# Appendix. Wrinkling of a plasma-hardened skin on soft resist

## Premises and conventions

A uniform skin of thickness $h$ lies on a resist that fills the half-space $z>0$. The $z$ axis points into the resist, and $x$ and $y$ lie in the interface. The subscript s denotes the skin and f the foundation, that is, the unmodified resist. Both are isotropic and linearly elastic, with Young's moduli $E_s$, $E_f$, Poisson ratios $\nu_s$, $\nu_f$ and plane-strain moduli

$$\bar E_s=\frac{E_s}{1-\nu_s^2},\qquad \bar E_f=\frac{E_f}{1-\nu_f^2},\qquad \bar E_s\gg\bar E_f .$$

Stress components are positive in tension. In the flat state the resist is unstressed and the skin carries a uniform compression $\sigma_{xx}=-\sigma_0$, with $\sigma_0>0$. The remaining premises are these:

1. Displacements from the flat state do not depend on $y$ and have no $y$ component (plane strain).
2. The skin is a thin plate. Its normals stay straight and perpendicular to its midplane, and $\sigma_{zz}$ is set to zero in its Hooke's law.
3. The deflection is $w=A\cos kx$, with wavelength $\lambda=2\pi/k$, $kh\ll1$ and $kA\ll1$.
4. Skin and resist share the normal displacement at the interface. The interfacial shear traction is set to zero, except in Problem 5.
5. The overall length of the skin is fixed, so its in-plane displacement is periodic.
6. The energy of the model is its elastic energy, with no contribution from surface tension and no flow.

Energies are measured from the flat state, taken per unit area of interface and averaged over one period. This average is written $\langle\cdots\rangle$.

## Problem 1. Energy of the wrinkled skin

*Find the energy $U_s$ of the skin as a function of $A$ and $k$.*

**Solution.** Let $u(x)$ be the in-plane displacement of the midplane and $\zeta$ the distance from the midplane along $z$. A point at $\zeta$ moves along $x$ by $u-\zeta w'$, where a prime means $d/dx$. With the stretching due to the slope kept to second order, the strain added to the flat state is

$$e=m-\zeta w'',\qquad m=u'+\tfrac12 w'^2 .$$

For $e_{yy}=0$ and $\sigma_{zz}=0$, Hooke's law gives $\sigma_{xx}=-\sigma_0+\bar E_s e$. The energy density therefore changes by $-\sigma_0e+\tfrac12\bar E_se^2$. Integration over $-h/2<\zeta<h/2$ removes the terms odd in $\zeta$ and leaves

$$U_s=\Big\langle-\sigma_0hm+\tfrac12\bar E_shm^2+\tfrac1{24}\bar E_sh^3w''^2\Big\rangle . \tag{1}$$

Without shear traction, the balance of forces along $x$ makes the membrane force $h(-\sigma_0+\bar E_sm)$ independent of $x$. Hence $m$ is uniform and equals its mean. Periodicity gives $\langle u'\rangle=0$, so

$$m=\tfrac12\langle w'^2\rangle=\tfrac14k^2A^2,$$

which is realised by $u=\tfrac18kA^2\sin2kx$. With $\langle w''^2\rangle=k^4A^2/2$, Eq. (1) becomes

$$U_s=-\frac{\sigma_0hk^2A^2}{4}+\frac{\bar E_sh^3k^4A^2}{48}+\frac{\bar E_shk^4A^4}{32}. \tag{2}$$

The first term is the energy released as the compressed skin lengthens, and the second is the cost of bending. The third accounts for the fall of the compression during that lengthening.

## Problem 2. Stiffness of the deep resist

*Find the pressure needed to give the resist surface the displacement $A\cos kx$ without shear traction, and find the stored energy $U_f$.*

**Solution.** Write $\nu=\nu_f$, and let $\mu=E_f/[2(1+\nu)]=(1-\nu)\bar E_f/2$ be the shear modulus of the resist. Equilibrium is satisfied by an Airy function $\phi$ with $\sigma_{xx}=\partial_z^2\phi$, $\sigma_{zz}=\partial_x^2\phi$ and $\sigma_{xz}=-\partial_x\partial_z\phi$. Compatibility of the strains requires $\nabla^4\phi=0$. The solution proportional to $\cos kx$ that decays with depth is

$$\phi=k^{-2}(a+bkz)\,e^{-kz}\cos kx ,$$

with constants $a$ and $b$. Its stresses are

$$
\begin{aligned}
\sigma_{xx}&=(a-2b+bkz)\,e^{-kz}\cos kx,\\
\sigma_{zz}&=-(a+bkz)\,e^{-kz}\cos kx,\\
\sigma_{xz}&=(b-a-bkz)\,e^{-kz}\sin kx .
\end{aligned}\tag{3}
$$

In plane strain, Hooke's law reads $2\mu\,\partial_xu_x=(1-\nu)\sigma_{xx}-\nu\sigma_{zz}$ and $2\mu\,\partial_zu_z=(1-\nu)\sigma_{zz}-\nu\sigma_{xx}$. Integration gives the decaying displacements

$$
\begin{aligned}
2\mu k\,u_x&=[a-2(1-\nu)b+bkz]\,e^{-kz}\sin kx,\\
2\mu k\,u_z&=[a+(1-2\nu)b+bkz]\,e^{-kz}\cos kx ,
\end{aligned}\tag{4}
$$

which also satisfy $\sigma_{xz}=\mu(\partial_zu_x+\partial_xu_z)$.

Zero shear traction at $z=0$ requires $b=a$. The condition $u_z=A\cos kx$ at the surface then gives $a=\mu kA/(1-\nu)=\bar E_fkA/2$. The pressure $p=-\sigma_{zz}$ at the surface, and the work it does as the deflection grows from zero, are

$$p=\tfrac12\bar E_fk\,w,\qquad U_f=\tfrac12\langle pw\rangle=\tfrac18\bar E_fkA^2 . \tag{5}$$

The resist thus acts as a bed of springs whose stiffness is proportional to $k$. Below the surface,

$$u_z=A\left[1+\frac{kz}{2(1-\nu)}\right]e^{-kz}\cos kx . \tag{6}$$

The decay length is $1/k$, so a resist of thickness $H$ is called deep when $kH\gg1$.

## Problem 3. First wavelength and critical strain

*Find the stress at which the flat state loses stability, the wavelength that appears, and the corresponding strain.*

**Solution.** The sum of Eqs. (2) and (5) is

$$U=\frac{hk^2A^2}{4}\,[\Sigma(k)-\sigma_0]+\frac{\bar E_shk^4A^4}{32}, \tag{7}$$

where

$$\Sigma(k)=\frac{\bar E_s(kh)^2}{12}+\frac{\bar E_f}{2kh}. \tag{8}$$

Different Fourier components do not mix in the quadratic part of the energy. The flat state is therefore stable while $\sigma_0<\Sigma(k)$ for every $k$, and it becomes unstable when $\sigma_0$ exceeds the minimum of $\Sigma$.

The bending term of Eq. (8) diverges at short wavelengths and the foundation term at long ones. Both are convex for $k>0$, so there is a single minimum, fixed by

$$\frac{d\Sigma}{d(kh)}=\frac{\bar E_s\,kh}{6}-\frac{\bar E_f}{2(kh)^2}=0,\qquad k_ch=\left(\frac{3\bar E_f}{\bar E_s}\right)^{1/3}.$$

The premise $\bar E_s\gg\bar E_f$ makes this root consistent with $kh\ll1$. The first wavelength is

$$\boxed{\lambda_c=2\pi h\left(\frac{\bar E_s}{3\bar E_f}\right)^{1/3}} \tag{9}$$

At $k_c$ the bending term equals $\bar E_s(k_ch)^2/12$ and the foundation term equals $\bar E_s(k_ch)^2/6$. The foundation thus supplies two thirds of the critical stress $\sigma_c=\bar E_s(k_ch)^2/4$.

Define the compressive strain $\epsilon_0=\sigma_0/\bar E_s$, which is the shortening along $x$ that produces $\sigma_0$ when the length along $y$ is held fixed. Its critical value is

$$\boxed{\epsilon_c=\frac{\sigma_c}{\bar E_s}=\frac14\left(\frac{3\bar E_f}{\bar E_s}\right)^{2/3}} \tag{10}$$

This threshold does not depend on $h$, whereas the wavelength is proportional to $h$.

An initial stress $\sigma_{yy}$ does no work in a deformation with $e_{yy}=0$, so $\sigma_c$ and $\lambda_c$ also hold for equal compression along $x$ and $y$. An equibiaxial misfit strain $\epsilon_{\rm bi}$ produces $\sigma_0=E_s\epsilon_{\rm bi}/(1-\nu_s)=(1+\nu_s)\bar E_s\epsilon_{\rm bi}$. Its critical value is therefore $\epsilon_c/(1+\nu_s)$.

## Problem 4. Amplitude above the threshold

*For $\sigma_0>\sigma_c$, minimise the energy of straight parallel wrinkles over both $A$ and $k$.*

**Solution.** In terms of $m=k^2A^2/4$, Eq. (7) reads

$$U=hm\,[\Sigma(k)-\sigma_0]+\tfrac12\bar E_shm^2 .$$

For any $k$ with $\Sigma(k)<\sigma_0$, the minimum over $m$ is

$$m=\frac{\sigma_0-\Sigma(k)}{\bar E_s},\qquad U=-\frac{h\,[\sigma_0-\Sigma(k)]^2}{2\bar E_s}.$$

This energy is lowest where $\Sigma$ is lowest, so the preferred wavelength remains $\lambda_c$. The remaining membrane compression, $\sigma_0-\bar E_sm$, stays at $\sigma_c$. Inserting $k_c^2=4\epsilon_c/h^2$ into $k_c^2A^2/4=\epsilon_0-\epsilon_c$ gives

$$A=h\sqrt{\frac{\epsilon_0}{\epsilon_c}-1}=h\sqrt{\frac{\sigma_0}{\sigma_c}-1}. \tag{11}$$

Equations (9) to (11) can be inverted to give the modulus ratio and the initial strain from the geometry of the wrinkles:

$$\frac{\bar E_s}{\bar E_f}=3\left(\frac{\lambda_c}{2\pi h}\right)^3,\qquad \epsilon_0=\frac{\pi^2(h^2+A^2)}{\lambda_c^2}. \tag{12}$$

## Problem 5. Effect of a bond that transmits shear

*Let the plate and the resist share their tangential displacement as well. Allow a midplane displacement $u=B\sin kx$, and bound the threshold $\sigma_b$ of this fully bonded system.*

**Solution.** The underside of the skin, at $\zeta=h/2$, moves along $x$ by $V\sin kx$, where $V=B+khA/2$. At $z=0$, Eq. (4) requires

$$2\mu kA=a+(1-2\nu)b,\qquad 2\mu kV=a-2(1-\nu)b ,$$

with the solution

$$a=2\mu k\,\frac{2(1-\nu)A+(1-2\nu)V}{3-4\nu},\qquad b=2\mu k\,\frac{A-V}{3-4\nu}.$$

By Eq. (3), the traction on the resist is $a\cos kx$ along $z$ and $(a-b)\sin kx$ along $x$. The stored energy is $\tfrac14[aA+(a-b)V]$, and completing the square gives

$$U_f=\frac{\bar E_fk}{8}\left[A^2+\chi\,(V+\gamma A)^2\right],\qquad \chi=\frac{4(1-\nu)^2}{3-4\nu},\qquad \gamma=\frac{1-2\nu}{2(1-\nu)}. \tag{13}$$

To second order in $A$ and $B$, Eq. (1) gains the term $\bar E_shk^2B^2/4$. The quadratic energy is thus that of Problem 3 plus two non-negative terms, so $\sigma_b\ge\sigma_c$.

An upper bound follows from the trial choice $B=0$, $k=k_c$. It multiplies the foundation term by $1+\chi(\gamma+k_ch/2)^2$. Since that term supplies two thirds of $\sigma_c$,

$$\sigma_c\le\sigma_b\le(1+\delta)\,\sigma_c,\qquad \delta=\tfrac23\,\chi\left(\gamma+\tfrac12k_ch\right)^2 . \tag{14}$$

For an incompressible resist, $\nu=1/2$, one has $\gamma=0$ and $\chi=1$. Then $\delta=2\epsilon_c/3$, which tends to zero with $\bar E_f/\bar E_s$.

## Problem 6. An argon-ion-modified ArF methacrylate resist

*Represent an ArF methacrylate resist after argon-ion bombardment by the two-layer model, with the ion-modified layer as a stiff skin in equibiaxial compression. All the following parameters are assumed, and the results belong to this model.*

| Assumed parameter | Value |
|---|---|
| Skin thickness $h$ | 2 nm |
| Skin modulus $E_s$ | 100 GPa |
| Skin Poisson ratio $\nu_s$ | 0.3 |
| Skin compression $\sigma_0$ | 1.5 GPa |
| Resist thickness $H$ | 200 nm |
| Resist Poisson ratio $\nu_f$ | 0.4 |
| Resist modulus $E_f$ in states I, II and III | 2, 0.2 and 0.02 GPa |

*(a) Decide which states wrinkle, and find the wavelength and amplitude of parallel wrinkles.*

*(b) Find the resist modulus above which the skin stays flat.*

*(c) Evaluate the depth condition, the slopes and the effect of full bonding.*

*(d) A hypothetical sample with the same skin thickness and skin moduli shows a wavelength of 60 nm and an amplitude of 2 nm. Find its resist modulus and its initial stress.*

**Solution.** (a) The plane-strain modulus of the skin is 110 GPa. The strain $\epsilon_0$ is 1.36 %, which corresponds to an equibiaxial misfit of 1.05 %. Equations (9) to (11) give the following values.

| Quantity | State I | State II | State III |
|---|---|---|---|
| $\bar E_f$ (GPa) | 2.38 | 0.238 | 0.0238 |
| $k_ch$ | 0.402 | 0.187 | 0.0866 |
| $\lambda_c$ (nm) | 31.3 | 67.3 | 145 |
| $\epsilon_c$ (%) | 4.04 | 0.871 | 0.188 |
| $\sigma_c$ (GPa) | 4.44 | 0.957 | 0.206 |
| $A$ (nm) | flat | 1.51 | 5.01 |

State I stays flat because its critical stress exceeds $\sigma_0$; its tabulated wavelength is the one that would appear at that critical stress. States II and III wrinkle. The softer state III has both the longer wavelength and the larger amplitude.

The minimum of $\Sigma(k)$ falls and moves to longer wavelengths as the resist softens, and it dips below the skin compression only in states II and III. The curves show Eq. (8) against $kh$ for $E_f$ = 2, 0.2 and 0.02 GPa, with $\bar E_s$ = 110 GPa and $\nu_f$ = 0.4 held fixed, and the horizontal line marks $\sigma_0$ = 1.5 GPa. Each minimum gives $k_ch$ and $\sigma_c$ for its state, and the flat skin is unstable at every wavenumber for which the curve lies below the line.

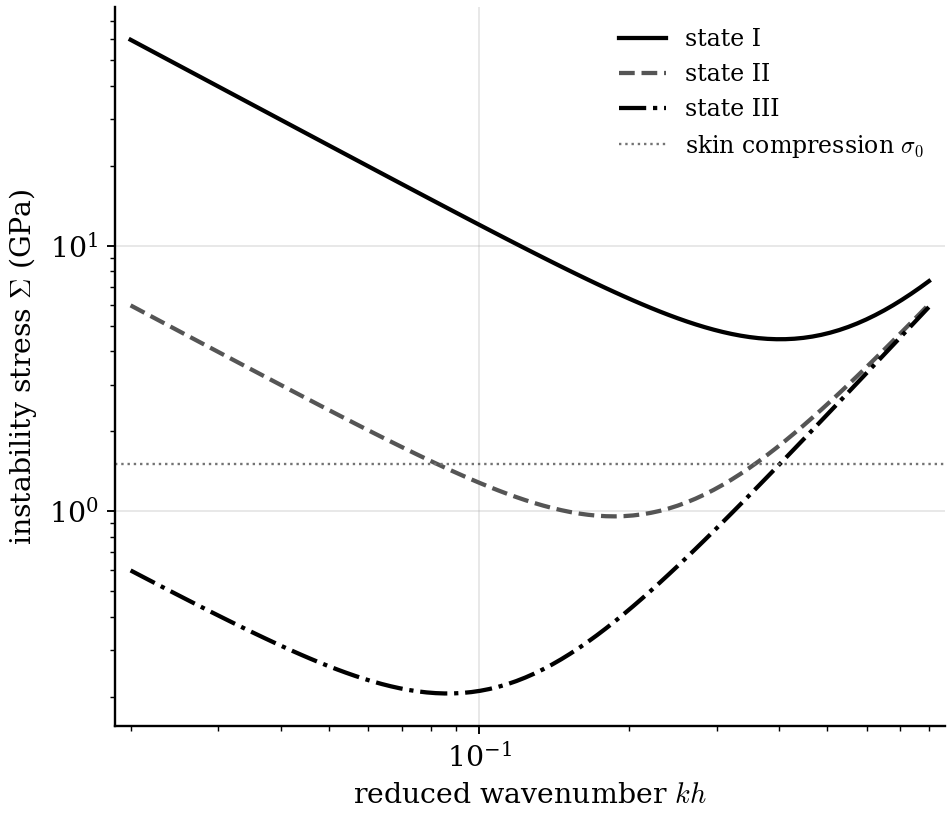

(b) Setting $\epsilon_c=\epsilon_0$ in Eq. (10) gives

$$E_f^{*}=(1-\nu_f^2)\,\frac{\bar E_s}{3}\,(4\epsilon_0)^{3/2},$$

which is 0.393 GPa. Softening the resist below this value starts wrinkles with no change in the skin. At fixed stress and moduli, a thinner skin reduces $\lambda_c$ and $A$ in proportion to $h$ and leaves $E_f^{*}$ unchanged.

(c) State III has the longest wavelength and hence the smallest $k_cH$, equal to 8.66. Even there, the normal displacement of Eq. (6) at depth $H$ is 0.14 % of its surface value. The maximum slopes $k_cA$ are 0.14 in state II and 0.22 in state III.

By Eq. (14), full bonding raises the threshold by at most 9.3 %, 4.6 % and 3.0 % in states I, II and III. The assumed stress lies below $\sigma_c$ in state I and above $(1+\delta)\sigma_c$ in the other two. The same states therefore wrinkle under either interface condition.

(d) Equation (12) gives a ratio $\bar E_s/\bar E_f$ of 327 and an initial strain $\epsilon_0$ of 2.19 %. With the assumed skin modulus, the resist of this sample has a plane-strain modulus of 0.337 GPa, and its skin carried a compression of 2.41 GPa before it wrinkled.